\section{Gumbel front and the recombination probability}

\subsection{Channel, site and conventions}

A lateral channel of constant height $H$ between two wide parallel walls is coated with HfO$_2$ by alternating a hafnium precursor with an oxygen plasma. The coordinate $x$ runs from the mouth, $x=0$, into the channel, which is treated as semi-infinite. The model rests on these premises.
\begin{itemize}
\item The precursor step saturates. Oxygen atoms are the reactant of the plasma step, and $\theta(x)$ is the fraction of surface sites that have reacted when this step ends. The film thickness per cycle is proportional to $\theta$.
\item An atom that strikes a wall recombines with probability $r$, whatever the coverage. It is consumed by growth with probability $\beta(1-\theta)$. The recombination product does not react.
\item The atoms collide with the walls and not with each other. Their transport is described by diffusion with the Knudsen coefficient $D=d\bar v/3$, where $\bar v$ is the mean speed and $d=2H$ is the hydraulic diameter of a wide slit.
\item The channel holds no oxygen atoms before the plasma step and none after the purge.
\end{itemize}

With number density $n$, the impact rate per wall area is $J=n\bar v/4$. Two walls bound each volume of height $H$, so
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-\frac{2J}{H}\left[r+\beta(1-\theta)\right],
\qquad
\frac{\partial\theta}{\partial t}=\frac{\beta J}{N_s}(1-\theta),
\label{eq:balance}
\end{equation}
where $N_s$ is the number of sites per wall area.

\subsection{From time to exposure}

Let $E(x)=\int J\,dt$ be the number of impacts per wall area during the whole step, and define $u=\beta E/N_s$. The second part of Eq.~\eqref{eq:balance}, started from $\theta=0$, integrates to
\begin{equation}
\theta=1-e^{-u},\qquad u=-\ln(1-\theta).
\label{eq:site}
\end{equation}
The time integral of $\partial n/\partial t$ vanishes because the channel is empty at both ends of the step. The time integral of $\beta J(1-\theta)$ is $N_s\theta$. Multiplying the first part of Eq.~\eqref{eq:balance} by $\bar v/4$ and integrating over time therefore gives $D E''=(\bar v/2H)(rE+N_s\theta)$, where a prime denotes $d/dx$. With $D=2H\bar v/3$ this becomes
\begin{equation}
\frac{4H^2}{3}\,u''=r\,u+\beta\left(1-e^{-u}\right).
\label{eq:full}
\end{equation}
The mean speed has cancelled. The boundary conditions are $u(0)=A$ and $u\to0$, $u'\to0$ for $x\to\infty$. Here $A=\beta q_0$, and $q_0=E(0)/N_s$ is the dose, counted as impacts per site at the mouth.

\subsection{The smallest model: one gas mode and one kind of site}

When recombination dominates, $\beta\ll r$. Since $1-e^{-u}\le u$, the last term of Eq.~\eqref{eq:full} is at most $\beta/r$ times the term before it. The smallest model drops this term from the gas balance and keeps the growth reaction in the site equation. What remains is linear,
\begin{equation}
\lambda^2u''=u,\qquad \lambda=\frac{2H}{\sqrt{3r}}.
\label{eq:mode}
\end{equation}
Of its two modes, $e^{x/\lambda}$ and $e^{-x/\lambda}$, the condition at large $x$ leaves the second. Hence $u=Ae^{-x/\lambda}$, and Eq.~\eqref{eq:site} gives
\begin{equation}
\theta(x)=1-\exp\left[-A\,e^{-x/\lambda}\right].
\label{eq:gumbel}
\end{equation}
The unreacted fraction can be written as $1-\theta=\exp\{-\exp[-(x-x_0)/\lambda]\}$ with $x_0=\lambda\ln A$. This is the cumulative Gumbel distribution with location $x_0$ and scale $\lambda$. Dose and growth probability enter the location through $A=\beta q_0$, while the scale contains $H$ and $r$.

Half coverage means $u=\ln2$. For $A>\ln2$ it lies inside the channel, at
\begin{equation}
x_{1/2}=\lambda\ln\frac{A}{\ln2}.
\label{eq:depth}
\end{equation}
The slope follows from $\theta'=e^{-u}u'=-ue^{-u}/\lambda$,
\begin{equation}
\left.\frac{d\theta}{dx}\right|_{1/2}=-\frac{\ln2}{2\lambda}.
\label{eq:slope}
\end{equation}
Solving Eq.~\eqref{eq:slope} for $\lambda$ and inserting it in $r=4H^2/(3\lambda^2)$ yields
\begin{equation}
r=\frac{16}{3(\ln2)^2}\left[H\frac{d\theta}{dx}\right]^2_{1/2}.
\label{eq:result}
\end{equation}
The prefactor is 11.1. Neither $q_0$ nor $\beta$ appears in Eq.~\eqref{eq:result}, so within the one-mode model the slope measures $r$ alone.

\subsection{Numbers for a channel of given height}

The channel height is 100 nm. The recombination probability is assumed to be $r=$ 1\%. The growth probabilities, 0.01\% and 0.04\%, and the doses, 100000 and 1000000 impacts per site, are assumed as well. The results below belong to this model system.

Equation~\eqref{eq:mode} gives $\lambda=$ 1154.7 nm. The dimensionless half-coverage slope is $H|\theta'|=$ 0.0300, and Eq.~\eqref{eq:result} returns $r=$ 1.000\%. Raising the dose from 100000 to 1000000 impacts per site at fixed $\beta$ moves the front by $\lambda\ln(q_0^{\rm new}/q_0^{\rm old})=$ 2658.8 nm and leaves its slope unchanged.

The plot below shows the one-mode coverage profiles of Eq.~\eqref{eq:gumbel} for both doses, with $H=$ 100 nm and $\beta=$ 0.01\% held fixed, and adds a profile at the larger dose with $r$ four times as large. The larger dose shifts the front deeper without changing its shape, whereas the larger $r$ makes the front both shallower and steeper.

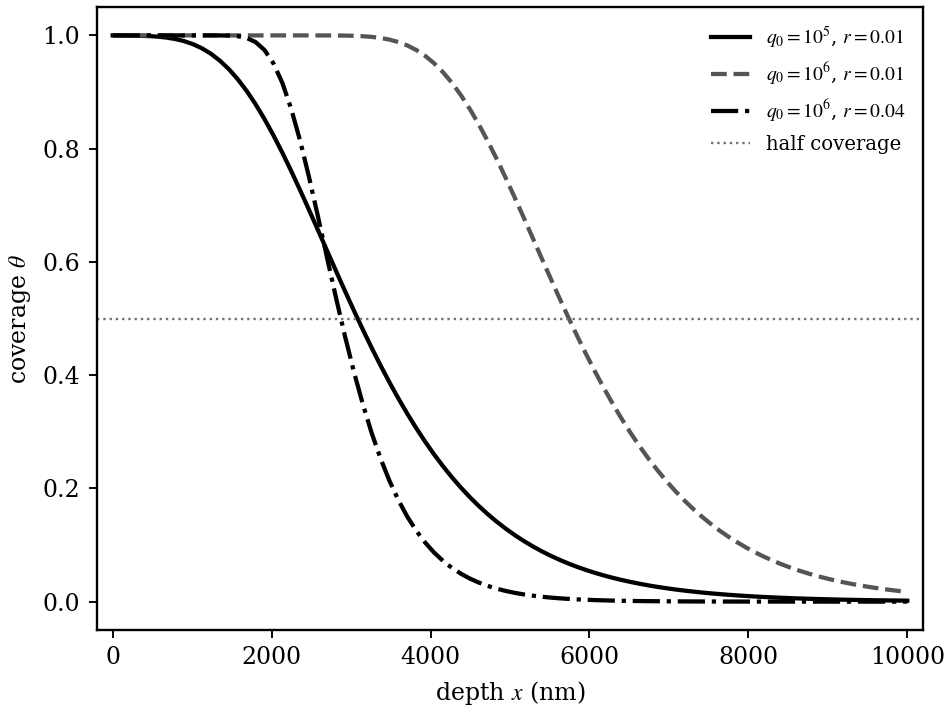

A chord drawn between the depths of $3/4$ and $1/4$ coverage must not replace the tangent in Eq.~\eqref{eq:result}. These depths have $u=\ln4$ and $u=\ln(4/3)$, so they are separated by $\lambda\ln[\ln4/\ln(4/3)]$. Inserting the slope of the chord would return $r$ multiplied by
\begin{equation}
\left\{\ln2\;\ln\left[\frac{\ln4}{\ln(4/3)}\right]\right\}^{-2},
\label{eq:chord}
\end{equation}
which equals 0.842.

\subsection{Comparison with the general balance}

Equation~\eqref{eq:full} retains the atoms consumed by growth, and its slope can also be found in closed form. Multiplication by $u'$ and integration from the far end, where $u=u'=0$, gives
\begin{equation}
\frac{4H^2}{3}\,(u')^2=r\,u^2+2\beta\left(u+e^{-u}-1\right).
\label{eq:first}
\end{equation}
Define the apparent recombination probability at any coverage $0<\theta<1$ inside the channel by
\begin{equation}
R(\theta)=\frac{4H^2}{3}\left(\frac{u'}{u}\right)^2
=\frac{4}{3}\left[\frac{H\,\theta'}{(1-\theta)\ln(1-\theta)}\right]^2.
\label{eq:app}
\end{equation}
At $\theta=1/2$ this is the right-hand side of Eq.~\eqref{eq:result}. Division of Eq.~\eqref{eq:first} by $u^2$ shows what it measures,
\begin{equation}
R=r+w(u)\,\beta,\qquad
w(u)=\frac{2(u+e^{-u}-1)}{u^2}=2\int_0^1(1-s)\,e^{-us}\,ds.
\label{eq:weight}
\end{equation}
The integral form shows that $w$ falls steadily from 1 at $u\to0$ to 0 at $u\to\infty$. At half coverage,
\begin{equation}
R(1/2)=r+\frac{2\ln2-1}{(\ln2)^2}\,\beta,
\label{eq:half}
\end{equation}
where the factor of $\beta$ is 0.804.

Equation~\eqref{eq:half} separates the two independences claimed by the one-mode model. Independence of dose survives in the general balance, because $A$ does not occur in Eq.~\eqref{eq:first}. Independence of growth probability is the limit $\beta/r\to0$. For finite $\beta$, Eq.~\eqref{eq:result} overestimates $r$ by the relative amount $w(\ln2)\,\beta/r$. This is 0.804\% for the smaller assumed growth probability and 3.22\% for the larger one.

The front depth follows from Eq.~\eqref{eq:first} with $u'<0$,
\begin{equation}
x_{1/2}=\frac{2H}{\sqrt3}\int_{\ln2}^{A}\frac{du}{\sqrt{r\,u^2+2\beta(u+e^{-u}-1)}}.
\label{eq:fulldepth}
\end{equation}
For $\beta>0$ the integrand is smaller than $1/(u\sqrt r)$, the integrand of the one-mode model. Growth consumption therefore makes the front shallower at equal $A$. Table~\ref{tab:runs} compares the two descriptions.

\begin{table}[h]
\caption{Half-coverage depth and apparent recombination probability $R(1/2)$ in the one-mode model and in the general balance, for assumed growth probabilities and doses.}
\label{tab:runs}
\begin{tabular}{ccccccc}
\hline
$\beta$ (\%) & $q_0$ & $A$ & \multicolumn{2}{c}{$x_{1/2}$ (nm)} & \multicolumn{2}{c}{$R(1/2)$ (\%)}\\
 & & & one mode & general & one mode & general\\
\hline
0.01 & 100000 & 10 & 3082.0 & 3074.5 & 1.000 & 1.008\\
0.01 & 1000000 & 100 & 5740.8 & 5732.3 & 1.000 & 1.008\\
0.04 & 100000 & 40 & 4682.8 & 4649.7 & 1.000 & 1.032\\
\hline
\end{tabular}
\end{table}

\subsection{Testing the premise on a single profile}

In the one-mode model $R(\theta)$ is the same at every coverage. In the general balance with $\beta>0$ it decreases as $\theta$ increases, since $u$ grows with $\theta$ and $w$ falls with $u$. Two slopes of one profile, taken at coverages $\theta_a<\theta_b$, therefore determine both probabilities,
\begin{equation}
\beta=\frac{R(\theta_a)-R(\theta_b)}{w(u_a)-w(u_b)},\qquad r=R(\theta_a)-w(u_a)\,\beta.
\label{eq:two}
\end{equation}
For the last row of Table~\ref{tab:runs}, the general balance gives $R(1/4)=$ 1.036\% and $R(3/4)=$ 1.026\%. Equation~\eqref{eq:two} then returns $\beta=$ 0.0400\% and $r=$ 1.000\%, the assumed values.

In the opposite limit, $r=0$, Eq.~\eqref{eq:half} turns the half-coverage slope into a measure of growth,
\begin{equation}
\beta=\frac{16}{3(2\ln2-1)}\left[H\frac{d\theta}{dx}\right]^2_{1/2},
\label{eq:growth}
\end{equation}
with prefactor 13.8. The half-coverage slope by itself thus fixes the sum in Eq.~\eqref{eq:half}. It becomes a value of $r$ through the premise $\beta\ll r$, which the slopes at two coverages can test through Eq.~\eqref{eq:two}.